# Appendix: Best tier order for unequal powers

## Model and conventions

A stack of $N\ge 2$ tiers of common area $A$ is cooled from one side by a sink at the fixed temperature $T_0$. Positions are numbered from the sink, so tier 1 is the nearest and tier $N$ the farthest. The tier at position $i$ dissipates the power $P_i$ and has the temperature rise $\theta_i=T_i-T_0$, with $\theta_0=0$. An *order* is an assignment of the $N$ dies to the $N$ positions. The premises are:

1. Conduction is steady and one-dimensional. Each tier releases its power uniformly in one plane, and no heat crosses the side walls or the far face.
2. The thermal resistance $r_k>0$ between planes $k-1$ and $k$ belongs to the position. It depends neither on temperature nor on the order. Plane 0 is the sink, so $r_1$ includes everything between the first tier and the sink.
3. Each die has a non-negative power that depends neither on its position nor on its temperature.

The total power $P_{\rm tot}=\sum_i P_i$ is therefore the same for every order.

## Problem 1. The step between neighbouring tiers

Find the heat flow between planes $k$ and $k-1$ and the temperature step it produces. The path consists of layers of thickness $t_l$ and constant conductivity $\kappa_l$, and of interfaces with area-specific resistances $b_n$.

**Solution.** Cut the stack between the two planes. In the steady state the part beyond the cut stores no further energy, and by premise 1 its heat leaves through the cut. The flow towards the sink is thus

$$Q_k=\sum_{j=k}^{N}P_j . \tag{1}$$

Let $x$ increase away from the sink. The flow in the $+x$ direction is $-Q_k$, so Fourier's law gives $dT/dx=Q_k/(\kappa_l A)$ in layer $l$. The temperature rises by $Q_k t_l/(\kappa_l A)$ across that layer and by $Q_k b_n/A$ across interface $n$. Adding these contributions gives

$$\theta_k-\theta_{k-1}=r_kQ_k,\qquad r_k=\frac1A\left(\sum_l\frac{t_l}{\kappa_l}+\sum_n b_n\right). \tag{2}$$

## Problem 2. The hottest tier

Show that the farthest tier is never cooler than any other, whatever the order.

**Solution.** Summing the steps (2) from the sink to position $i$ gives

$$\theta_i=\sum_{k=1}^{i}r_kQ_k . \tag{3}$$

By premise 3 every $Q_k$ is non-negative. Hence, for $i<N$,

$$\theta_N-\theta_i=\sum_{k=i+1}^{N}r_kQ_k\ \ge\ 0 . \tag{4}$$

Since each $r_k$ is positive, equality holds if and only if all tiers beyond position $i$ dissipate nothing. Between the planes $dT/dx\ge0$ as well, and beyond plane $N$ no heat flows. Thus $\theta_N$ is the peak rise of the whole stack, and minimising the peak means minimising $\theta_N$.

## Problem 3. The weight of each position

Write the temperature rises as linear combinations of the tier powers.

**Solution.** Define the cumulative resistance from position $j$ to the sink,

$$R_j=\sum_{k=1}^{j}r_k,\qquad 0<R_1<R_2<\dots<R_N .$$

Insert (1) into (3). The product $r_kP_j$ occurs when both $k\le i$ and $k\le j$, so

$$\theta_i=\sum_{j=1}^{N}R_{\min(i,j)}\,P_j . \tag{5}$$

The coefficient is the resistance that the paths from tiers $i$ and $j$ to the sink have in common. For the farthest tier $\min(N,j)=j$, and

$$\theta_N=\sum_{j=1}^{N}R_jP_j=r_1P_{\rm tot}+\sum_{j=2}^{N}(R_j-r_1)P_j . \tag{6}$$

Each power is weighted by its own resistance to the sink. The term $r_1P_{\rm tot}$, which equals $\theta_1$, is common to all orders. Differences between orders are therefore independent of $r_1$.

## Problem 4. The best order

Find the change in $\theta_N$ when two dies are exchanged, and deduce the orders with the lowest and the highest peak.

**Solution.** Exchange the dies at positions $i<j$, whose powers before the exchange are $P_i$ and $P_j$. By premise 2 the weights in (6) stay in place. The change, new value minus old, is

$$\Delta\theta_N=R_iP_j+R_jP_i-R_iP_i-R_jP_j=(R_j-R_i)(P_i-P_j). \tag{7}$$

The first factor is positive. If the farther die has the larger power, the exchange strictly lowers the peak.

There are finitely many orders, so a best one exists. It can contain no pair with $i<j$ and $P_i<P_j$, since exchanging that pair would improve it. It therefore satisfies

$$P_1\ge P_2\ge\dots\ge P_N . \tag{8}$$

All orders that satisfy (8) have the same sequence of powers and hence the same peak. **Under premises 1–3 the farthest tier is never cooler than any other, and its temperature is least if and only if the powers do not increase with distance from the sink.** For unequal powers this order is unique, and it is the same for every set of positive resistances.

Write the powers sorted in this way as $p_1\ge\dots\ge p_N$. The same argument with the inequalities reversed shows that the opposite order has the highest peak, so

$$\theta_N^{\min}=\sum_{j=1}^{N}R_j\,p_j,\qquad \theta_N^{\max}=\sum_{j=1}^{N}R_j\,p_{N+1-j}. \tag{9}$$

## Problem 5. The other positions, and a die with a prescribed place

(a) Does the order (8) also minimise the temperature at the other positions? (b) The die of power $p_m$ is required to be the farthest. Find the best order of the others and the cost of this requirement.

**Solution.** (a) Let a star denote the sorted order. The flow $Q_k$ is a sum of $N-k+1$ of the powers, and $Q_k^*=p_k+\dots+p_N$ is the sum of the $N-k+1$ smallest. Thus $Q_k\ge Q_k^*$ for every order, and (3) gives

$$\theta_i-\theta_i^*=\sum_{k=1}^{i}r_k\,(Q_k-Q_k^*)\ \ge\ 0 . \tag{10}$$

The sorted order minimises the temperature at every *position* at once. An individual *die*, however, is coolest at position 1, where its rise is $r_1P_{\rm tot}$ whatever lies above it. Sorting can therefore warm a die by moving it away from the sink.

(b) The term $R_Np_m$ in (6) is now fixed. The exchange argument applies to the remaining $N-1$ positions, which must be filled with non-increasing powers. Relative to the sorted order, the dies $m+1,\dots,N$ each move one place towards the sink. For $k\le m$ the flow $Q_k$ contains the same dies as before. For $k>m$ it contains $p_m$ in place of $p_k$. By (10) the cost is

$$\theta_N-\theta_N^{\min}=\sum_{k=m+1}^{N}r_k\,(p_m-p_k). \tag{11}$$

## Problem 6. Resistances that move with the dies

Replace premise 2 as follows: each die $a$ carries its own constant resistance $\rho_a>0$ on its sink side, and a fixed resistance joins the stack to the sink. Find the best order.

**Solution.** Equations (1)–(4) still hold for each order, so the farthest tier still has the peak temperature. Let die $a$ lie directly below die $b$, and let $Q$ be the total power beyond both. Their two steps contribute

$$\rho_a(P_a+P_b+Q)+\rho_b(P_b+Q)$$

to $\theta_N$. Exchanging them interchanges $a$ and $b$ in this expression and leaves all other steps unchanged. The change is

$$\Delta\theta_N=\rho_bP_a-\rho_aP_b=\rho_a\rho_b\left(\frac{P_a}{\rho_a}-\frac{P_b}{\rho_b}\right). \tag{12}$$

Any order can be sorted by non-increasing $P/\rho$ through exchanges of neighbours, none of which raises the peak, and exchanges of equal ratios leave it unchanged. This sorted order is therefore best. It reduces to (8) when all the $\rho_a$ are equal.

Premise 2 cannot simply be dropped from Problem 4. With $P_a=2P_b>0$ and $\rho_a=4\rho_b$, equation (12) gives $\Delta\theta_N=-2\rho_bP_b$: the peak falls when the weaker die $b$ is exchanged with its neighbour $a$ and so moves one place towards the sink.

## Problem 7. Image sensor, DRAM and signal processor

A model stack obeying premises 1–3 is cooled through the board. All its parameters are assumed, and the results are those of the model.

- The signal processor (S) dissipates 1.5 W, the image sensor (I) 0.6 W and the DRAM (D) 0.3 W.
- The area is 25 mm², and the resistance from the first tier through package and board to the sink is $r_1$ = 15 K/W.
- Between neighbouring source planes lie a semiconductor layer, 30 µm thick with conductivity 120 W/(m K), a wiring layer, 8 µm thick with conductivity 1 W/(m K), and a bond interface.
- The lower bond has the area-specific resistance 20 mm² K/W and the upper bond 5 mm² K/W, whichever dies they join.

Rank the six orders. Then find the best order if the sensor must be the farthest tier in order to receive light.

**Solution.** Equation (2) gives $r_2$ = 1.13 K/W and $r_3$ = 0.530 K/W. The total power is 2.4 W, so in every order $\theta_1$ = 36.0 K. The other two rises follow from

$$\theta_2=\theta_1+r_2(P_2+P_3),\qquad \theta_3=\theta_2+r_3P_3 .$$

| Order, from the board outwards | $\theta_2$ (K) | $\theta_3$ (K) | Excess over the lowest peak (K) |
|---|---|---|---|
| S, I, D | 37.017 | 37.176 | 0 |
| S, D, I | 37.017 | 37.335 | 0.159 |
| I, S, D | 38.034 | 38.193 | 1.017 |
| D, S, I | 38.373 | 38.691 | 1.515 |
| I, D, S | 38.034 | 38.829 | 1.653 |
| D, I, S | 38.373 | 39.168 | 1.992 |

The order of decreasing power, S, I, D, has the lowest peak and its reverse the highest. They differ by one exchange of the outer dies, so by (7) the whole range is $(r_2+r_3)(P_{\rm S}-P_{\rm D})$ = 1.992 K. The common term $r_1P_{\rm tot}$, which no reordering changes, makes up 96.8 % of the lowest peak rise.

The sensor power $P_{\rm I}$ is varied in the figure, which shows the order-dependent part of the peak, $\theta_3-\theta_1$, for all six orders at fixed $P_{\rm S}$ = 1.5 W, $P_{\rm D}$ = 0.3 W, $r_2$ = 1.13 K/W and $r_3$ = 0.530 K/W; the table corresponds to $P_{\rm I}$ = 0.6 W. The lowest line is S, D, I for $P_{\rm I}<P_{\rm D}$, then S, I, D, and finally I, S, D for $P_{\rm I}>P_{\rm S}$. The best order thus changes exactly where two powers become equal, as (8) requires.

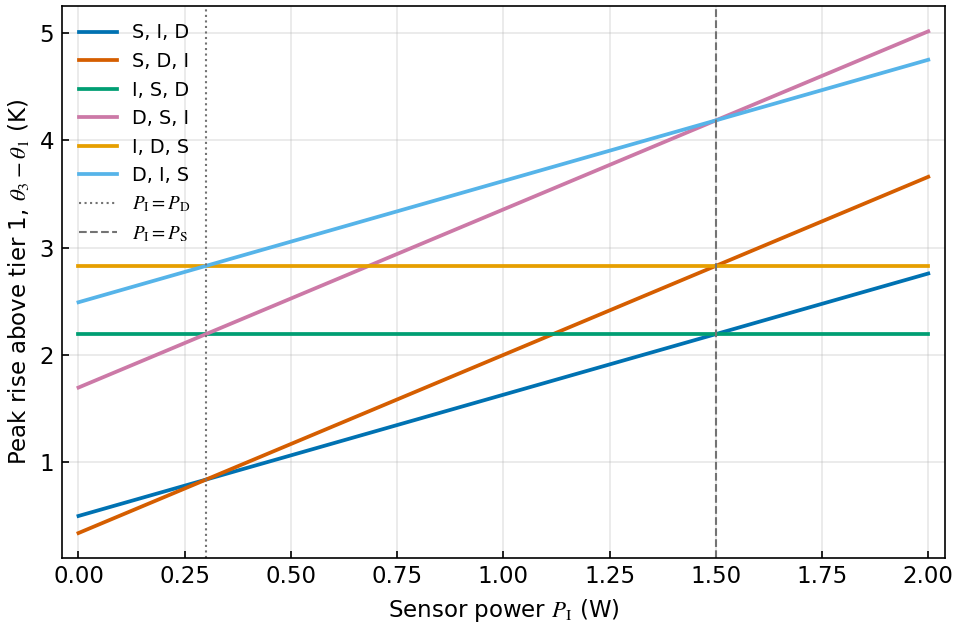

With the sensor farthest, Problem 5(b) selects S, D, I. The sensor has the second largest power, so $m=2$ in (11), and the requirement costs $r_3(P_{\rm I}-P_{\rm D})$ = 0.159 K.

The other order with the sensor farthest is D, S, I. Changing from it to S, D, I cools the sensor by $r_2(P_{\rm S}-P_{\rm D})$ = 1.356 K. By (6), lowering $r_1$ by 0.565 K/W would cool it by the same amount. The change moves the DRAM from position 1 to position 2 and warms it by $r_2(P_{\rm D}+P_{\rm I})$ = 1.017 K, as Problem 5(a) allows.

The best order that leaves the sensor exposed is therefore **board, signal processor, DRAM, image sensor**. The sensor is then the hottest tier, at 37.335 K above the sink, although it dissipates less than the processor.